# Chunking sidebands and sensitivity of pure shift interferograms

## Signal and dimensionless groups

Consider weakly coupled protons, with coupling magnitudes $J$ in hertz. A selective element inverts the *active* spins and leaves the *passive* spins unchanged. Together with a nonselective $\pi$ pulse it amounts to an inversion of the passive spins. The shift of an active spin then continues to evolve, each active–passive term $2\pi JI_zS_z$ changes sign and forms an echo, and a coupling between two active spins keeps its sign. We assume ideal pulses, omit relaxation and proton–proton coupling during the element, and retain the pathway in which the element reverses the coherence order of the observed spin.

Experiment $n$ records the chunk $|t-n\tau|\le\tau/2$, with the echo at $t=n\tau$. The first chunk starts at $t=0$ and has half length. For a spin at frequency $\nu_0$ with $N$ partners, all passive, joining $M$ chunks gives

$$s(t)=f\,e^{2\pi i\nu_0t-t/T_2}\,m(t),\qquad m(t)=\prod_{j=1}^N\cos[\pi J_j(t-n\tau)],$$

where $f$ is the active fraction and $T_2$ the transverse relaxation time. Since $m$ is even and has period $\tau$,

$$m(t)=\sum_kc_ke^{2\pi ikt/\tau},\qquad c_k=\int_{-1/2}^{1/2}\cos(2\pi kv)\prod_j\cos(\pi x_jv)\,dv,\tag{1}$$

with $x_j=J_j\tau$. For a record length $t_{\max}=(M-\tfrac12)\tau\gg T_2$, the spectrum consists of Lorentzians at $\nu_0+k/\tau$, with weights $fc_k$ and full width $1/(\pi T_2)$ at half height.

The times and couplings thus form three kinds of dimensionless group. The $x_j$ fix the relative sideband amplitudes $r_k=c_k/c_0$, the number $M$ fixes the cost in scans, and $\tau/T_2$ fixes the overlap: sideband spacing equals linewidth at $\tau=\pi T_2$.

## Short and long chunks

For one partner, with $\operatorname{sinc}y=\sin y/y$, Eq. (1) gives $c_k=g_k(x)$, where

$$g_k(x)=\tfrac12\operatorname{sinc}\!\left[\pi\left(k-\tfrac x2\right)\right]+\tfrac12\operatorname{sinc}\!\left[\pi\left(k+\tfrac x2\right)\right]=(-1)^{k+1}\frac{2x\sin(\pi x/2)}{\pi(4k^2-x^2)}.$$

Hence

$$c_0=\operatorname{sinc}\frac{\pi x}{2},\qquad r_k=(-1)^{k+1}\frac{x^2}{4k^2-x^2}.\tag{2}$$

For $x\ll1$ the sidebands alternate in sign and fall as $x^2/4k^2$, with relative correction $x^2/4k^2$. The first pair reaches the weight of the centre band at the crossover $x=\sqrt2$. At $x=2$ the centre band vanishes and $c_{\pm1}=1/2$, which is the original doublet.

For $x\gg1$ and $k\ge0$, the second sinc term is bounded by $1/(\pi x)$. The first concentrates the weight near $k=x/2$, so the spectrum gathers within a few times $1/\tau$ of $\nu_0\pm J/2$.

With several partners, the product of cosines is the average of $\cos(\pi Xv)$ over all sign choices in $X=\sum_j\pm x_j$. Therefore $c_k=\langle g_k(X)\rangle$. Defining $S_2=\sum_jx_j^2$ and $S_4=\sum_jx_j^4$, we have $\langle X^2\rangle=S_2$ and $\langle X^4\rangle=3S_2^2-2S_4$. For $k\ne0$,

$$g_k(X)=\frac{(-1)^{k+1}}{4k^2}\left[X^2+\left(\frac1{4k^2}-\frac{\pi^2}{24}\right)X^4+O(X^6)\right].$$

Averaging and dividing by $c_0=1-\pi^2S_2/24+O(S_2^2)$ yields

$$r_k=\frac{(-1)^{k+1}}{4k^2}\left[S_2+\frac{3S_2^2-2S_4}{4k^2}-\frac{\pi^2}{12}\left(S_2^2-S_4\right)+O(S_2^3)\right].\tag{3}$$

For $S_2\ll1$ the leading term is $(-1)^{k+1}\tau^2\sum_jJ_j^2/(4k^2)$. Its sum over $k\ne0$ is $\pi^2S_2/24$, the weight lost by the centre band, as $\sum_kc_k=m(0)=1$ requires.

## The price of short chunks

Fix the total number of scans, the repetition time, the record length and the white noise per sampled point. Each chunk receives $1/M$ of the scans. Relative to an uncoupled spin recorded in one piece, the centre band has the signal-to-noise ratio

$$\eta=\frac{fc_0}{\sqrt M}.\tag{4}$$

For $M\gg1$ we have $M\simeq t_{\max}/\tau$, so with one partner $\eta\propto\sqrt x\,\operatorname{sinc}(\pi x/2)$. This rises as $\sqrt x\,(1-\pi^2x^2/24)$ at small $x$ and oscillates within an envelope proportional to $x^{-1/2}$ at large $x$. Its first maximum satisfies $\tan\theta=2\theta$ with $\theta=\pi x/2$, giving $x=$ 0.742 and $r_1=$ 16.0%.

The plot below shows the weights $c_0$, $c_1$ and $c_2$ for one partner against $x=J\tau$, together with $\sqrt x\,c_0$, which is proportional to $\eta$ at fixed $f$, $J$ and $t_{\max}$ for $M\gg1$. The signal-to-noise ratio peaks at $x=$ 0.742, well before the first sidebands overtake the centre band at $x=\sqrt2$. Longer chunks pass the weight outwards, until the first pair carries all of it at $x=2$ and the second pair at $x=4$.

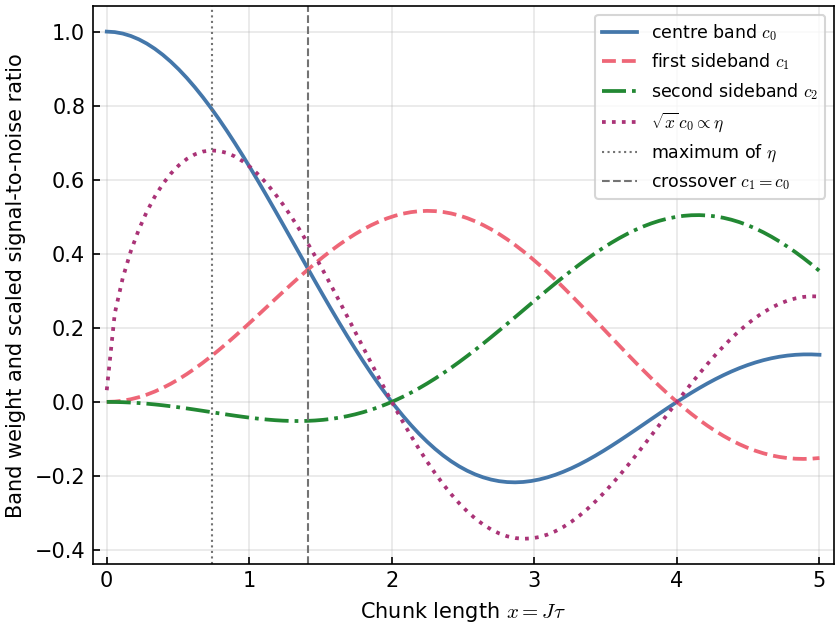

A tolerance $r_1\le\epsilon<1$, with $x<2$, imposes $x\le2\sqrt{\epsilon/(1+\epsilon)}$. For small $\epsilon$ and any number of partners, Eq. (3) gives

$$\tau_{\max}\simeq2\left(\frac{\epsilon}{\sum_jJ_j^2}\right)^{1/2},\qquad\eta\propto f\epsilon^{1/4}.\tag{5}$$

## The active fraction

**Zangger–Sterk selection.** A gradient $G$ spreads each resonance of a uniform sample of length $L$ over $W=\gamma GL/2\pi$, where $\gamma$ is the gyromagnetic ratio. A rectangular inversion band of width $b$ selects a slice, assumed to lie inside the sample, so

$$f=\frac bW=\frac{b}{\gamma GL/2\pi}.$$

A partner whose shift differs by $\Delta\nu$ is also inverted over a part $\max(0,b-\Delta\nu)$ of this band. The fraction decoupled from it is $\min(b,\Delta\nu)/W$, which saturates at the crossover $b=\Delta\nu$.

**BIRD (bilinear rotation decoupling).** Take the proton sequence $(\pi/2)_x$–$t_B$–$\pi_x$–$t_B$–$(\pi/2)_x$, with a carbon $\pi$ pulse at its centre. The shift cancels, and the two phases $\pm\pi J_{\rm CH}t_B$ from the one-bond coupling add. A proton bound to ¹³C is rotated by $2\pi J_{\rm CH}t_B$ about a transverse axis. With long-range carbon couplings set to zero, the other protons are unchanged. A transverse rotation reverses coherence order with the squared sine of half its angle as amplitude. To first order in the abundance $a$, and with mismatch $\delta=2J_{\rm CH}t_B-1$,

$$f=a\cos^2\frac{\pi\delta}{2}=a\left[1-\frac{\pi^2\delta^2}{4}+O(\delta^4)\right].$$

The fraction equals the abundance at $\delta=0$ and is halved at $|\delta|=1/2$.

**PSYCHE.** We model the swept pulses and gradient as two rotations by $\beta$, with a filter that keeps populations between them and rejects transfer to other spins. The first rotation turns the active coherence into two populations of magnitude $\tfrac12\sin\beta$. The second returns each with a factor $\tfrac12\sin\beta$, for a total amplitude $p=\tfrac12\sin^2\beta$.

Each partner ends up flipped with probability $2\sin^2(\beta/2)\cos^2(\beta/2)=p$, in which case its coupling is not refocused. The wanted fraction and the summed artefact weight are

$$f=p(1-p)^N=\frac{\beta^2}{2}-\left(\frac16+\frac N4\right)\beta^4+O(\beta^6),\qquad p-f=\frac N4\beta^4+O(\beta^6).$$

Their ratio is $\rho=(p-f)/f=(1-p)^{-N}-1\simeq N\beta^2/2$, so $f\simeq\rho/N$ at small angles. Artefacts equal the wanted signal at $p=1-2^{-1/N}$.

## BIRD and a geminal pair

At $\delta=0$, two inequivalent protons on the same ¹³C are both active. Their coupling $J_g$ drops out of $m(t)$ and multiplies $s(t)$ by $\cos(\pi J_gt)$, splitting every band into two lines of half the weight.

With $y=2\pi T_2(\nu-\nu_0)$, $d=\pi J_gT_2$ and $\ell(y)=1/(1+y^2)$, the centre band has the shape $\tfrac12[\ell(y-d)+\ell(y+d)]$. For $d\ll1$ its height is $1-d^2+O(d^4)$. For $d\gg1$ its height at $y=\pm d$ is $\tfrac12+1/(8d^2)+O(d^{-4})$. The central curvature, $(6d^2-2)/(1+d^2)^3$, changes sign at $d=1/\sqrt3$, where the doublet emerges.

Take a model with the proton connectivity of propylene carbonate, CH$_a$H$_b$–CH–CH$_3$, at 1.1% ¹³C. We assume $J_g=$ 9 Hz, vicinal couplings to the methine proton of 8 Hz (H$_a$), 7 Hz (H$_b$) and 6 Hz (methyl), $T_2=$ 0.2 s and $\delta=0$. Other proton couplings are zero, the methyl protons are magnetically equivalent, and carbon is decoupled outside the element. The results below belong to this model.

For 50 chunks with $\tau=$ 20 ms, the sideband spacing is 50 Hz. Equations (1), (2) and (4) give the following values, with $\eta$ quoted per proton and per resolved line.

| Proton | $N$ | $c_0$ | $S_2/4$ (%) | $r_1$ (%) | $r_2$ (%) | $\eta$ (%) |
|---|---|---|---|---|---|---|
| H$_a$ | 1 | 0.990 | 0.640 | 0.644 | −0.160 | 0.0770 |
| H$_b$ | 1 | 0.992 | 0.490 | 0.492 | −0.123 | 0.0772 |
| CH | 5 | 0.965 | 2.21 | 2.21 | −0.528 | 0.150 |
| CH$_3$ | 1 | 0.994 | 0.360 | 0.361 | −0.0901 | 0.155 |

The leading term reproduces each $r_1$ to within one percent of its value. The methine proton has the largest sidebands and so sets the chunk length: for $\epsilon=$ 1%, Eq. (5) gives $\tau_{\max}=$ 13.5 ms. Since $d=$ 5.65 exceeds $1/\sqrt3$, H$_a$ and H$_b$ remain doublets.

A selection that makes H$_b$ passive turns H$_a$ into a singlet with $N=2$ and $c_0=$ 0.976. This singlet matches the weight of one BIRD line at $f=$ 0.557%. For an assumed $W=$ 5 kHz and shift differences assumed to be at least 250 Hz, Zangger–Sterk selection reaches this fraction at $b=$ 27.9 Hz, below saturation. PSYCHE reaches it at $\beta=$ 6.09°, with an artefact ratio $\rho=$ 1.14%.